Dear colleague,

The amplitude with which your infrared pulse carries a molecule from one vibrational level to another is a matrix element of an evolution operator. That operator is a convergent series in the coupling to the field, under the premises below, and you can bound the error of cutting it off from the strength and the duration of the pulse.

## Premises and statement

I set $\hbar=1$, so that energies are angular frequencies, and restore $\hbar$ where molecular parameters are defined. The Hamiltonian is $H(t)=H_0+V(t)$, with $H_0$ self-adjoint and independent of time. A state $\psi(t)$ that obeys the Schrödinger equation defines the interaction-picture state $\psi_I(t)=e^{iH_0t}\psi(t)$. When we differentiate $\psi_I$, the two terms containing $H_0$ cancel. Writing $\psi_I(t)=U(t,t_0)\psi_I(t_0)$, we are left with

$$i\frac{dU}{dt}=V_I(t)\,U,\qquad U(t_0,t_0)=1,\qquad V_I(t)=e^{iH_0t}V(t)e^{-iH_0t}.\tag{1}$$

The norm $\|A\|$ of an operator is the supremum of $\|A\psi\|$ over unit vectors $\psi$. It obeys the triangle inequality and $\|AB\|\le\|A\|\,\|B\|$. Unitary factors leave it unchanged, so $\|V_I(t)\|=\|V(t)\|$. On a finite interval of length $\tau=t-t_0\ge0$ I lay down three premises:

- **(A)** $V_I$ is a bounded operator at each time.
- **(B)** $V_I$ is continuous in time with respect to this norm.
- **(C)** $V_I$ is self-adjoint.

All three hold for a finite number of levels coupled by a Hermitian matrix with continuous entries. I write $v$ for the largest value of $\|V\|$ on the interval and define the pulse area

$$\theta=\int_{t_0}^{t}\|V(t')\|\,dt'\le v\tau .$$

The time-ordering symbol $T$ puts later factors to the left. For distinct times,

$$T[V_I(t_1)\cdots V_I(t_n)]=V_I(t_{\sigma(1)})\cdots V_I(t_{\sigma(n)}),\tag{2}$$

where $\sigma$ is the permutation with $t_{\sigma(1)}>\dots>t_{\sigma(n)}$. Points at which two times coincide fill zero volume and do not affect an integral. No sign appears in (2). This agrees with the fermionic sign convention whenever each term of $V$ contains an even number of fermion operators, because exchanging two such blocks is an even permutation.

The result is that (1) has a unique solution, the Dyson series

$$U(t,t_0)=\sum_{n=0}^{\infty}U_n,\qquad U_n=\frac{(-i)^n}{n!}\int_{t_0}^{t}\!dt_1\cdots\int_{t_0}^{t}\!dt_n\,T[V_I(t_1)\cdots V_I(t_n)],\tag{3}$$

with $U_0=1$, and that its terms obey

$$\|U_n\|\le\frac{\theta^n}{n!}\le\frac{(v\tau)^n}{n!}.\tag{4}$$

The time-ordered exponential $T\exp\left[-i\int_{t_0}^tV_I(t')\,dt'\right]$ is defined as the sum in (3).

## A molecule to try it on

Take a model of the process gas hydrogen chloride, with atomic masses 1.008 amu and 34.97 amu, hence a reduced mass $\mu$ of 0.980 amu. The molecule starts in its vibrational ground state, its axis is fixed along the field, and its bond stretch $Q$ is harmonic with angular frequency $\omega_0$. I assume a vibrational wavenumber of 3000 cm$^{-1}$ and a dipole that changes by $qQ$, with an assumed $q$ of 0.2 elementary charges. A constant dipole would add a multiple of the identity to $V$ and multiply $U$ by a phase, so I omit it.

In ladder operators $H_0=\omega_0a^\dagger a$ and $Q=Q_0(a+a^\dagger)$, where $Q_0=\sqrt{\hbar/2\mu\omega_0}$ is 0.0757 Å. Your field $E_0\cos\omega_Lt$ acts from $t_0=0$ to $t=\tau$. The coupling $-qQE_0\cos\omega_Lt$ becomes

$$V_I(t)=-2g\cos\omega_Lt\,\left(a\,e^{-i\omega_0t}+a^\dagger e^{i\omega_0t}\right),\qquad g=\frac{qQ_0E_0}{2\hbar}.\tag{5}$$

I define a two-level model by keeping the states $|0\rangle$ and $|1\rangle$ and the terms of (5) that oscillate at the detuning $\delta=\omega_0-\omega_L$. In the basis $(|0\rangle,|1\rangle)$,

$$V_I(t)=-gK(t),\qquad K(t)=\begin{pmatrix}0&e^{-i\delta t}\\ e^{i\delta t}&0\end{pmatrix}.\tag{6}$$

The probabilities, phases, norms and errors evaluated below belong to this two-level model. Since $K$ is Hermitian and $K^2=1$, premises (A) to (C) hold with $v=g$. Two pure numbers describe the pulse: $x=g\tau$, which equals $\theta$, and $y=\delta\tau$. Let $E_0$ be 2 × 10⁸ V/m, let the pulse last 4 ps, and tune it 3 cm$^{-1}$ below resonance. Then $x$ is 0.920 and $y$ is 2.26.

The matrix $-iV_I$ belongs to the family

$$\begin{pmatrix}\alpha&-\beta^*\\ \beta&\alpha^*\end{pmatrix},$$

which is closed under sums, products and multiplication by real numbers. Multiplying such a matrix by its adjoint gives $|\alpha|^2+|\beta|^2$ times the identity, so its norm is $\sqrt{|\alpha|^2+|\beta|^2}$. With $U$ written in this form and $s=t/\tau$, equation (1) reads

$$\frac{d\alpha}{ds}=ix\,e^{-iys}\beta,\qquad \frac{d\beta}{ds}=ix\,e^{iys}\alpha,$$

with $\alpha(0)=1$ and $\beta(0)=0$. You can confirm by differentiation that, with $r=\sqrt{x^2+y^2/4}$, the solution is

$$\alpha=e^{-iys/2}\left(\cos rs+\frac{iy}{2r}\sin rs\right),\qquad \beta=\frac{ix}{r}\,e^{iys/2}\sin rs.\tag{7}$$

At the end of the pulse the excitation probability $|\beta|^2$ is 0.394.

## First derivation: iterating an integral equation

**Step 1. The integral equation.** I suppress the argument $t_0$ and integrate (1) once:

$$U(t)=1-i\int_{t_0}^{t}V_I(t_1)\,U(t_1)\,dt_1.\tag{8}$$

Conversely, a continuous solution of (8) makes the integrand continuous by (B). It is therefore differentiable and satisfies (1), initial condition included.

**Step 2. A solution exists.** Define $J_0=1$ and

$$J_n(t)=-i\int_{t_0}^{t}V_I(t_1)\,J_{n-1}(t_1)\,dt_1.\tag{9}$$

Suppose that $\|J_{n-1}(t_1)\|\le v^{n-1}(t_1-t_0)^{n-1}/(n-1)!$, which is true for $n=1$. Then

$$\|J_n(t)\|\le v\int_{t_0}^{t}\frac{v^{n-1}(t_1-t_0)^{n-1}}{(n-1)!}\,dt_1=\frac{v^n(t-t_0)^n}{n!},$$

so by induction the estimate holds for every $n$. These bounds add up to at most $e^{v\tau}$. The bounded operators form a complete normed space, so by the Weierstrass test $\sum_nJ_n$ converges uniformly on the interval. Its sum is thus continuous and may be integrated term by term. Adding (9) over all $n\ge1$ and including $J_0$ shows that the sum satisfies (8).

**Step 3. The solution is unique.** The difference $D$ of two continuous solutions satisfies

$$D(t)=-i\int_{t_0}^tV_I(t_1)\,D(t_1)\,dt_1 .$$

Let $D_{\max}$ be the largest value of $\|D\|$ on the interval. Inserting this equation into itself repeatedly, the induction of Step 2 gives $\|D(t)\|\le D_{\max}(v\tau)^n/n!$ for every $n$. The right side tends to zero as $n$ grows, so $D=0$.

**Step 4. From the simplex to the cube.** Written out, the recursion (9) gives

$$J_n=(-i)^n\int_{t_0}^{t}\!dt_1\int_{t_0}^{t_1}\!dt_2\cdots\int_{t_0}^{t_{n-1}}\!dt_n\,V_I(t_1)V_I(t_2)\cdots V_I(t_n).\tag{10}$$

By Fubini's theorem this is an integral over the simplex $t>t_1>t_2>\dots>t_n>t_0$. There the factors already stand in time order, so we may put $T$ in front of them without changing anything.

For $n=2$ the simplex is the triangle $t_1>t_2$, half of a square. On the other half, $T$ turns the integrand into $V_I(t_2)V_I(t_1)$. Exchanging the names $t_1$ and $t_2$ maps that half and its integrand onto the first, so the integral over the square is twice the integral over the triangle.

For general $n$, the cube $[t_0,t]^n$ splits, apart from a set of zero volume, into $n!$ disjoint regions $t_{\sigma(1)}>\dots>t_{\sigma(n)}$, one for each permutation $\sigma$. In the region belonging to $\sigma$, introduce the variables $u_j=t_{\sigma(j)}$. The Jacobian has modulus one, the region becomes the simplex $u_1>\dots>u_n$, and by (2) the integrand becomes $V_I(u_1)\cdots V_I(u_n)$. Each region therefore contributes the same operator, and

$$\int_{\text{cube}}T[V_I(t_1)\cdots V_I(t_n)]\,d^nt=n!\int_{\text{simplex}}V_I(t_1)\cdots V_I(t_n)\,d^nt .$$

Division by $n!$ gives $J_n=U_n$, which proves (3). The norm of the ordered product is at most $\|V(t_1)\|\cdots\|V(t_n)\|$, and the integral of this scalar over the cube is $\theta^n$. This proves (4).

**Step 5. The remainder.** By (1) and (C),

$$\frac{d}{dt}(U^\dagger U)=iU^\dagger V_IU-iU^\dagger V_IU=0,$$

so $U^\dagger U=1$ and $\|U\|=1$. Now insert (8) into itself $n$ times. What remains beyond $U_0+\dots+U_n$ is an integral of the form (10) with $n+1$ factors $V_I$, followed on the right by $U(t_{n+1})$. That last factor has norm one. The product of the other norms is symmetric in the times, so its integral over the simplex is $1/(n+1)!$ of its integral over the cube. Hence

$$\Big\|U-\sum_{k=0}^{n}U_k\Big\|\le\frac{\theta^{n+1}}{(n+1)!}.\tag{11}$$

A matrix element between unit vectors cannot exceed the norm, so (11) also bounds the error of each transition amplitude.

**The iteration applied to the molecule.** Each factor $K$ changes the level. Starting from $|0\rangle$, odd orders therefore contribute to $\beta$ and even orders to $\alpha$. Three applications of (9) to the coupling (6) give, at $s=1$,

$$\beta_1=x\,\frac{e^{iy}-1}{y},\qquad \alpha_2=-x^2\,\frac{1-iy-e^{-iy}}{y^2},$$

$$\beta_3=x^3\,\frac{iy(e^{iy}+1)-2(e^{iy}-1)}{y^3}.$$

At an intermediate time, as needed inside the next integral, $x$ and $y$ are replaced by $xs$ and $ys$. The three expressions coincide with the terms of order $x$, $x^2$ and $x^3$ in the Taylor expansion of (7). For your pulse, with the error measured as the norm of the difference from (7), they give:

| Order $n$ | Norm of $U_n$ | Bound (4) | Error after order $n$ | Bound (11) |
|---|---|---|---|---|
| 1 | 0.737 | 0.920 | 0.358 | 0.424 |
| 2 | 0.367 | 0.424 | 0.112 | 0.130 |
| 3 | 0.114 | 0.130 | 0.0267 | 0.0299 |

Without computing another integral, you know from (11) that the error after fifth order is at most 8.45 × 10⁻⁴.

The error after order $n$ stays below its bound (11) as the field is raised, and in weak fields it follows that bound closely, growing as $\theta^{n+1}$. The plot shows both for $n=1$, 2 and 3 against $E_0$ on logarithmic axes, with the duration held at 4 ps and $y$ at 2.26. The pulse area $\theta$ is proportional to $E_0$ and equals 0.920 at the line that marks your pulse; the weaker the field, the larger the factor by which each further order reduces the error.

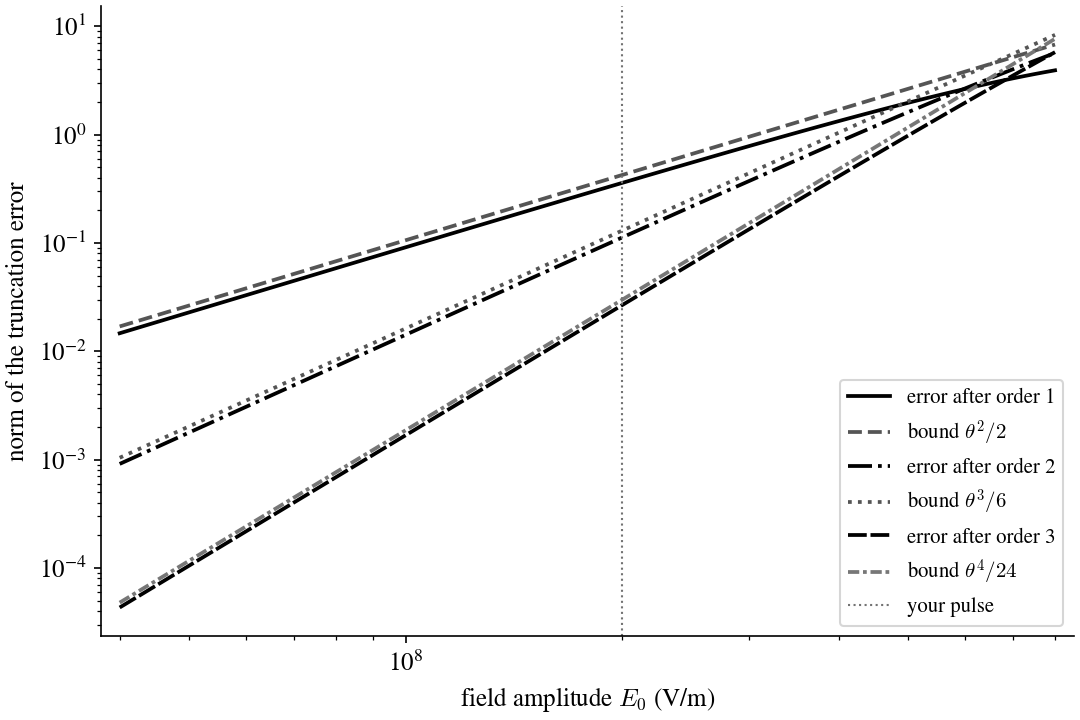

The effect of $T$ first appears at second order. The ordinary exponential $e^{U_1}$ has the second-order term $U_1^2/2$. Splitting its square into the two triangles and subtracting it from (10) gives

$$U_2-\tfrac12U_1^2=-\frac12\int_{t_0}^{t}\!dt_1\int_{t_0}^{t_1}\!dt_2\,[V_I(t_1),V_I(t_2)].$$

For (6), the ground-state element of the commutator is $-2ig^2\sin\delta(t_1-t_2)$, and that of the right side is $ix^2(y-\sin y)/y^2$. This is the leading term of the phase that your pulse gives to the ground-state amplitude, here 0.247 rad. The ordinary exponential misses it: since $U_1^2=-|\beta_1|^2$ times the identity, its ground-state element is the real number $\cos|\beta_1|$. It also gives the excitation probability $\sin^2|\beta_1|$, which is 0.451 in place of 0.394.

## Second derivation: slicing the time interval

I start again from (1) and the three premises, and take nothing from the first derivation.

**Step 1. A stepwise coupling.** Cut the interval into $N$ slices of width $\Delta=\tau/N$, numbered from the earliest to the latest. Let $V_k$ be the value of $V_I$ at the midpoint of slice $k$, and let $W_N(t')$ be the step function that equals $V_k$ throughout that slice. A continuous function on a closed finite interval is uniformly continuous, so by (B)

$$\varepsilon_N=\sup_{t'}\|W_N(t')-V_I(t')\|\to0\qquad(N\to\infty).$$

Within one slice the coupling is constant, and an ordinary exponential solves the equation of motion. Let $P_N(t')$ be the continuous solution of $i\,dP_N/dt'=W_NP_N$ with $P_N(t_0)=1$, obtained by joining these exponentials. At the end of the interval,

$$P_N(t)=e^{-i\Delta V_N}\cdots e^{-i\Delta V_2}\,e^{-i\Delta V_1}.\tag{12}$$

Later slices stand to the left because they act on the state that earlier slices have produced. By (C) each exponential is unitary, and so is $P_N(t')$ at every time.

**Step 2. The products converge to the solution.** For two slicings $N$ and $M$, away from the slice boundaries,

$$\frac{d}{dt'}\left(P_M^\dagger P_N\right)=iP_M^\dagger\,(W_M-W_N)\,P_N .$$

Integrate from $t_0$, where the product in brackets equals 1, and multiply from the left by $P_M$. The left side becomes $P_N-P_M$. Unitary factors do not change norms, so at every time in the interval

$$\|P_N-P_M\|\le\int_{t_0}^{t}\|W_N-W_M\|\,dt'\le\tau(\varepsilon_N+\varepsilon_M).\tag{13}$$

The $P_N$ thus form a uniform Cauchy sequence. They converge to a continuous operator function $U$, which is unitary because the relations $P_N^\dagger P_N=P_NP_N^\dagger=1$ survive a limit in norm.

The derivatives $-iW_NP_N$ converge uniformly to the continuous function $-iV_IU$. Each $P_N-1$ is the integral of its derivative, so $U-1$ is the integral of $-iV_IU$, and $U$ solves (1). If $Y$ is any solution of (1), then

$$\frac{d}{dt'}(U^\dagger Y)=iU^\dagger V_IY-iU^\dagger V_IY=0 .$$

Hence $U^\dagger Y=1$, and multiplication by $U$ gives $Y=U$. The solution exists, is unique and is the limit of the products (12). Letting $M\to\infty$ in (13) gives the error of a finite slicing:

$$\|P_N-U\|\le\int_{t_0}^{t}\|W_N-V_I\|\,dt'.\tag{14}$$

**Step 3. Counting the terms of the product.** Expand each exponential in (12) in its power series. By (A) these series converge absolutely, so we may multiply them out and collect the terms with $n$ factors in all, keeping the order of the operators:

$$P_{N,n}=(-i\Delta)^n\sum_{m_1+\dots+m_N=n}\frac{V_N^{m_N}\cdots V_1^{m_1}}{m_N!\cdots m_1!}.\tag{15}$$

The integers $m_k\ge0$ say how many factors come from slice $k$.

Now consider all strings $(k_1,\dots,k_n)$ in which each index runs freely from 1 to $N$. Time ordering sorts $V_{k_1}\cdots V_{k_n}$ by slice number; factors from the same slice are equal, so their mutual order is immaterial. A string that contains the index $k$ just $m_k$ times, for each $k$, is sorted into $V_N^{m_N}\cdots V_1^{m_1}$. The number of such strings is the multinomial coefficient $n!/(m_1!\cdots m_N!)$. Therefore

$$\sum_{k_1,\dots,k_n}T[V_{k_1}\cdots V_{k_n}]=n!\sum_{m_1+\dots+m_N=n}\frac{V_N^{m_N}\cdots V_1^{m_1}}{m_N!\cdots m_1!}.$$

For two slices and $n=2$, the four strings give $V_2^2+2V_2V_1+V_1^2$. This is $2!$ times the sum $V_2^2/2+V_2V_1+V_1^2/2$ that appears in (15).

Each string labels one cell of volume $\Delta^n$ in the cube $[t_0,t]^n$, and on that cell the ordered product of the step functions is constant. The sum over strings, multiplied by $\Delta^n$, is thus an integral over the cube:

$$P_{N,n}=\frac{(-i)^n}{n!}\int_{\text{cube}}T[W_N(t_1)\cdots W_N(t_n)]\,d^nt.\tag{16}$$

This is formula (3) for the stepwise coupling, at any finite $N$.

**Step 4. Removing the steps.** Let $U_n$ be the cube integral defined in (3). Its integrand has norm at most $\|V(t_1)\|\cdots\|V(t_n)\|$, which integrates to $\theta^n$. This gives (4) and shows that $\sum_nU_n$ converges. To compare $U_n$ with (16), replace the factors one at a time:

$$A_1\cdots A_n-B_1\cdots B_n=\sum_{j=1}^{n}A_1\cdots A_{j-1}\,(A_j-B_j)\,B_{j+1}\cdots B_n .$$

Take the $A_j$ to be the values of $W_N$ and the $B_j$ those of $V_I$, at the same ordered times. Each of the $n$ terms has one factor of norm at most $\varepsilon_N$ and $n-1$ factors of norm at most $v$. The cube has volume $\tau^n$, so

$$\Big\|P_N(t)-\sum_{n=0}^\infty U_n\Big\|\le\sum_{n=1}^{\infty}\frac{n\,v^{n-1}\varepsilon_N\,\tau^n}{n!}=\varepsilon_N\,\tau\,e^{v\tau}.$$

The right side tends to zero. The products $P_N(t)$ therefore converge to $\sum_nU_n$, and by Step 2 they converge to the solution of (1). A sequence has at most one limit, which proves (3) a second time.

**The slicing applied to the molecule.** Let $K_k$ be the matrix (6) at the midpoint of slice $k$. Because $K_k^2=1$, each factor in (12) is

$$e^{-i\Delta V_k}=\cos\frac{x}{N}+iK_k\sin\frac{x}{N}.$$

The coupling changes between two times by

$$\|V_I(t')-V_I(t'')\|=2g\left|\sin\frac{\delta(t'-t'')}{2}\right|\le g\,|\delta|\,|t'-t''| .$$

The distance from the midpoint, integrated over one slice, is $\Delta^2/4$. Adding the $N$ slices in (14) bounds the error by $x|y|/4N$. For your pulse:

| Slices $N$ | Excitation probability | Norm of $P_N-U$ | Bound from (14) |
|---|---|---|---|
| 1 | 0.633 | 0.315 | 0.520 |
| 2 | 0.452 | 0.0707 | 0.260 |
| 4 | 0.408 | 0.0171 | 0.130 |

The probabilities approach the value 0.394 from (7). In every row the populations of the two levels add up to one, because $P_N$ is unitary. The series cut off after first order gives instead the total $1+|\beta_1|^2$, which is 1.54.

## What each route assumes

**The iteration** uses (A) for the estimate of each term and (B) for the passage between the differential and the integral equation. Its factor $1/n!$ is geometric: the cube consists of $n!$ simplices that contribute equally.

Its Steps 1 to 4 make no use of (C). You may therefore add a loss term $-i\gamma|1\rangle\langle1|$, with $\gamma>0$, to the two-level coupling, and (3) and (4) remain true with $\theta$ computed from the new coupling. Self-adjointness entered in Step 5, through $\|U\|=1$. Without it we can still add up the bounds (4) beyond order $n$. Since $(n+1+j)!\ge(n+1)!\,j!$, the remainder is at most $e^{\theta}\theta^{n+1}/(n+1)!$.

The iteration can also be run on a single state, and then an estimate on that state can replace (A). The full harmonic coupling (5) violates (A), because $(a+a^\dagger)|\ell\rangle$ has norm $\sqrt{2\ell+1}$, which grows without limit with the quantum number $\ell$. For a state $\phi$ with at most $\ell$ quanta, however, $\|a\phi\|\le\sqrt{\ell}\,\|\phi\|$ and $\|a^\dagger\phi\|\le\sqrt{\ell+1}\,\|\phi\|$. Thus

$$\|V_I\phi\|\le4g\sqrt{\ell+1}\,\|\phi\|,$$

and $V_I\phi$ has at most $\ell+1$ quanta. Starting from the ground state, $n$ factors give a vector of norm at most $(4g)^n\sqrt{n!}$. The simplex in (10) has volume $\tau^n/n!$, so

$$\big\|U_n|0\rangle\big\|\le\frac{(4x)^n}{\sqrt{n!}}.$$

The ratio of successive bounds is $4x/\sqrt{n+1}$, which tends to zero, so the series converges for every $x$. The time derivative of the $n$-th term has norm at most $4g\sqrt n\,(4x)^{n-1}/\sqrt{(n-1)!}$, so the differentiated series converges uniformly as well. A self-adjoint operator is closed, which lets us take $V_I$ through the sum when both series converge. The Dyson series applied to $|0\rangle$ therefore solves the equation of motion for the whole harmonic ladder, with all terms of (5) kept.

**The slicing** uses (A) to expand the exponentials and to compare the products in its Step 4. It uses (B) in the form of uniform continuity, to make $\varepsilon_N$ vanish. It uses (C) from the start: the unitarity of the slices gives the estimate (13), and with it both existence and uniqueness. In return, every finite slicing conserves probability. Its factor $1/n!$ is combinatorial: the factorials of the ordinary exponential series combine with the multinomial count of the strings, and no simplex is needed.

**Both routes** allow the couplings at different times not to commute. If they do commute, $T$ has no effect, the cube integral factorises, and (3) reduces to the ordinary exponential $e^{U_1}$. Neither route assumes weak coupling. If you replace $V$ by $\lambda V$, the $n$-th term acquires the factor $\lambda^n$, and by (4) the power series in $\lambda$ has an infinite radius of convergence.

Both assume $t\ge t_0$. For $t<t_0$, put $u=t_0-t$, which turns (1) into an equation running forward in $u$ with the coupling $-V_I(t_0-u)$. Apply (3) to that equation and change back to the original times. The minus signs are absorbed in the limits of integration, and larger $u$ means earlier time. Formula (3) then holds with $T$ replaced by the opposite ordering, earlier factors to the left, and the bound on the $n$-th term is $(v|t-t_0|)^n/n!$.

Both assume a finite interval, and (4) extends the result to an infinite one when the pulse area stays finite. In that case dominated convergence lets us take $t_0\to-\infty$ in each integral and in the sum. For a constant bounded perturbation $V$ switched on as $e^{\eta t}V$ between $t=-\infty$ and $t=0$, with $\eta>0$, the area is $\theta=\|V\|/\eta$. The series for $U(0,-\infty)$ therefore converges at every fixed switching rate, with its $n$-th term bounded by $(\|V\|/\eta)^n/n!$.